# The multiphonon absorption edge and its temperature law

**Goal.** Find how absorption falls with frequency above the phonon band, and how it changes with temperature.

**Conventions.** $\omega$ is an angular frequency, $\alpha$ is the power absorption coefficient, and $n(\omega)=1/(e^{\hbar\omega/k_BT}-1)$, with $n_0=n(\omega_0)$.

## 1. Premises

1. The crystal is modelled by independent oscillators of number density $\rho$ and mass $m$, each in a Morse potential $V(x)=D(1-e^{-ax})^2$. The small-amplitude frequency follows from $m\omega_0^2=2Da^2$.
2. The dipole moment is linear, $e^*x$. A weak field $E_0\cos\omega t$ acts along $x$, without a local-field correction.
3. The oscillators are in thermal equilibrium. Let $\lambda=2D/\hbar\omega_0$. Results are taken to leading order for large $\lambda$, at fixed number of quanta $N$ and fixed $\hbar\omega_0/k_BT$.
4. The refractive index $n_r$ is constant over the frequencies and temperatures considered, and so are $\rho$, $e^*$ and the potential.

With a linear dipole, a harmonic oscillator absorbs at $\omega_0$ alone. Absorption at $N\omega_0$ with $N\ge2$ therefore comes from the anharmonicity of $V$.

## 2. The $N$-quantum matrix element

Let $\varepsilon=1/\sqrt{2\lambda}$. In ladder operators $ax=\varepsilon(b+b^\dagger)$, and the term of degree $k\geq 3$ in $V/\hbar\omega_0$ is proportional to $\varepsilon^{k-2}(b+b^\dagger)^k$.

**Pause and predict.** Which power of $\varepsilon$ does a jump of $N$ quanta cost?

*Answer: $\varepsilon^N$.* Diagonalise the Hamiltonian order by order with a unitary transformation. Its generators are terms $\varepsilon^{d-2}\times$(polynomial of degree at most $d$), $d\ge3$. A commutator lowers the summed degree of two polynomials by at least 2. Starting from $\varepsilon(b+b^\dagger)$, the transformed $ax$ is therefore a sum of terms $\varepsilon^d\times$(polynomial of degree at most $d$). Raising by $p$ quanta needs degree at least $p$, so its leading part is

$$c_p\,\varepsilon^p (b^\dagger)^p,\qquad c_1=1 .$$

Lowering by $p$ quanta likewise costs at least $\varepsilon^p$, and diagonal elements start at $\varepsilon^2$.

To find $c_p$, take the equation of motion $m\ddot x=-V'(x)$ between the eigenstates $n$ and $n+N$. The level difference is $N\hbar\omega_0$ to leading order, so $\ddot x$ contributes $-N^2\omega_0^2x$. With $V'=2Da(e^{-ax}-e^{-2ax})$,

$$N^2(ax)_{n+N,n}=\left(e^{-ax}-e^{-2ax}\right)_{n+N,n}.$$

Expand the right side in powers of $ax$. A path from $n$ to $n+N$ that contains a downward or diagonal step costs more than $\varepsilon^N$, so the leading order has upward steps alone. Since $(b^\dagger)^p(b^\dagger)^r=(b^\dagger)^{p+r}$, the coefficients multiply like those of a power series $Y(s)=\sum_{p\ge1}c_ps^p$:

$$\left(s\frac{d}{ds}\right)^2Y=e^{-Y}-e^{-2Y}.$$

**Pause and predict.** Is there a closed form that starts as $Y=s+\dots$?

*Answer: $Y=\ln(1+s)$.* Both sides then equal $s/(1+s)^2$. The solution is unique: the right side begins with $Y$, so the coefficient of $s^N$ gives $(N^2-1)c_N$ in terms of lower coefficients for every $N\ge2$. Hence $c_N=(-1)^{N+1}/N$. Using $|\langle n+N|(b^\dagger)^N|n\rangle|^2=(n+N)!/n!$,

$$|x_{n+N,n}|^2=\frac{1}{a^2N^2(2\lambda)^N}\frac{(n+N)!}{n!}.$$

## 3. From matrix element to absorption

The golden rule gives the upward rate per oscillator

$$W_{n\to n+N}=\frac{\pi e^{*2}E_0^2}{2\hbar^2}|x_{n+N,n}|^2\,\delta(\omega-N\omega_0).$$

Stimulated emission has the same rate in reverse. Let $p_n$ be the population of level $n$. Multiply the net rate by $\rho\hbar\omega$ and divide by the intensity $\tfrac12n_r\varepsilon_0cE_0^2$, where $\varepsilon_0$ is the vacuum permittivity. Then average the line over an interval of width $\omega_0$ centred on $N\omega_0$:

$$\alpha_N=KN\sum_{n\ge0}(p_n-p_{n+N})|x_{n+N,n}|^2,\qquad K=\frac{\pi\rho e^{*2}}{\hbar n_r\varepsilon_0c}.$$

**Pause and predict.** What does the thermal sum become?

With $z=e^{-\hbar\omega_0/k_BT}$, the leading-order populations are $p_n=(1-z)z^n$, so $p_{n+N}=z^Np_n$. The binomial series gives

$$\sum_{n\ge0}(1-z)z^n\frac{(n+N)!}{n!}=\frac{N!}{(1-z)^N}=N!\,(n_0+1)^N .$$

*Answer:* the sum yields $N!$ times the thermal factor

$$F_N(T)=(n_0+1)^N(1-z^N)=(n_0+1)^N-n_0^N,$$

where the last form uses $z=n_0/(n_0+1)$. The two terms are creation and destruction of $N$ phonons. Since $1-z^N=1/[n(N\omega_0)+1]$,

$$\boxed{F_N(T)=\frac{[n(\omega_0)+1]^N}{n(\omega)+1},\qquad \omega=N\omega_0}$$

Collecting factors, $N\cdot N!/N^2=(N-1)!$, and therefore

$$\alpha_N(T)=\frac{K}{a^2}\,\frac{(N-1)!}{(2\lambda)^N}\,F_N(T).$$

## 4. The high-temperature limit

**Pause and predict.** Does $N$-phonon absorption grow as $T^N$ or as $T^{N-1}$?

Put $u=\hbar\omega_0/k_BT$ and let $Nu\to0$. Then $1-e^{-Nu}\to Nu$ and $(1-e^{-u})^N\to u^N$, so

$$F_N\to N\left(\frac{k_BT}{\hbar\omega_0}\right)^{N-1}.$$

*Answer: $T^{N-1}$.* Stimulated emission removes one power of $T$.

## 5. The exponential edge

At $T=0$, $F_N=1$, and successive orders have the ratio

$$\frac{\alpha_{N+1}}{\alpha_N}=\frac{N}{2\lambda}=e^{-\gamma_N},\qquad \gamma_N=\ln(2\lambda)-\ln N .$$

**Pause and predict.** In what sense is this ratio nearly constant?

*Answer: logarithmically.* For $N\ll2\lambda$, the large term $\ln(2\lambda)$ is common to all orders, while $\ln N$ varies slowly. In a window from $N_1$ to $N_2$, replace $\gamma_N$ by its mean over the steps:

$$\gamma=\ln(2\lambda)-\frac{1}{N_2-N_1}\ln\frac{(N_2-1)!}{(N_1-1)!}.$$

This is the straight line in $\ln\alpha$ through the two end points. Interpolating with $N=\omega/\omega_0$,

$$\boxed{\alpha(\omega,T)\simeq A\,e^{-\gamma\omega/\omega_0}\,\frac{[n(\omega_0)+1]^{\omega/\omega_0}}{n(\omega)+1}}$$

where $A$ does not depend on $\omega$ or $T$. At $T=0$ this is $A e^{-\gamma\omega/\omega_0}$. For $\hbar\omega\gg k_BT$ the denominator tends to 1, and the edge is again exponential, with the smaller slope

$$\gamma_T=\gamma-\ln(n_0+1).$$

## 6. Illustration: a model of the ZnSe long-wavelength edge

Take $\omega_0$ from the compiled LO wavenumber of ZnSe, 252 cm⁻¹ (listed by Talwar 2016). Identifying the oscillator frequency with this mode is a modelling choice. The anharmonicity parameter is assumed to be $\lambda=$ 100. The numbers below belong to this model.

**Slope.** For the window $N=3$ to $6$ at $T=0$, $\gamma=$ 3.93. The model absorption falls by a factor 1.33 × 10⁵ across the window. At the interior orders $N=4$ and $N=5$ it is 0.766 and 0.783 times the value on the exponential line. At 300 K the limiting slope is $\gamma_T=$ 3.58.

**Temperature.** Consider $N=4$, at 1008 cm⁻¹, or a vacuum wavelength of 9.92 µm.

**Pause and predict.** On heating from 300 K to 400 K, will the increase reach the $T^3$ value?

| $T$ (K) | $n_0$ | $F_4$ |
|---|---|---|
| 300 | 0.426 | 4.10 |
| 400 | 0.678 | 7.71 |

The prefactor, including $\lambda$, cancels in the ratio:

$$\frac{\alpha_4(T_2)}{\alpha_4(T_1)}=\frac{F_4(T_2)}{F_4(T_1)}.$$

*Answer: no.* The ratio is **1.88**, whereas the high-temperature power law would give 2.37.

The full thermal factor $F_4$ is compared with its high-temperature limit $4(k_BT/\hbar\omega_0)^3$ as the temperature varies, with the oscillator wavenumber fixed at 252 cm⁻¹. Between the marked temperatures, 300 K and 400 K, $F_4$ lies above the limit but rises less steeply. On cooling it levels off towards 1, and on heating the two curves draw together.

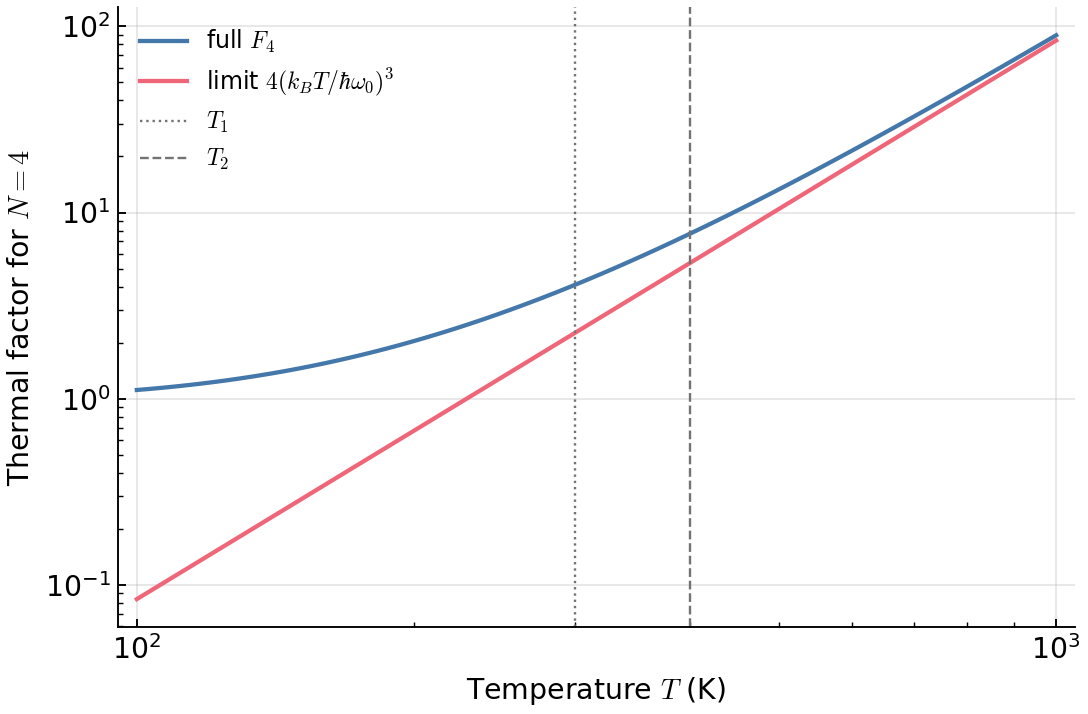

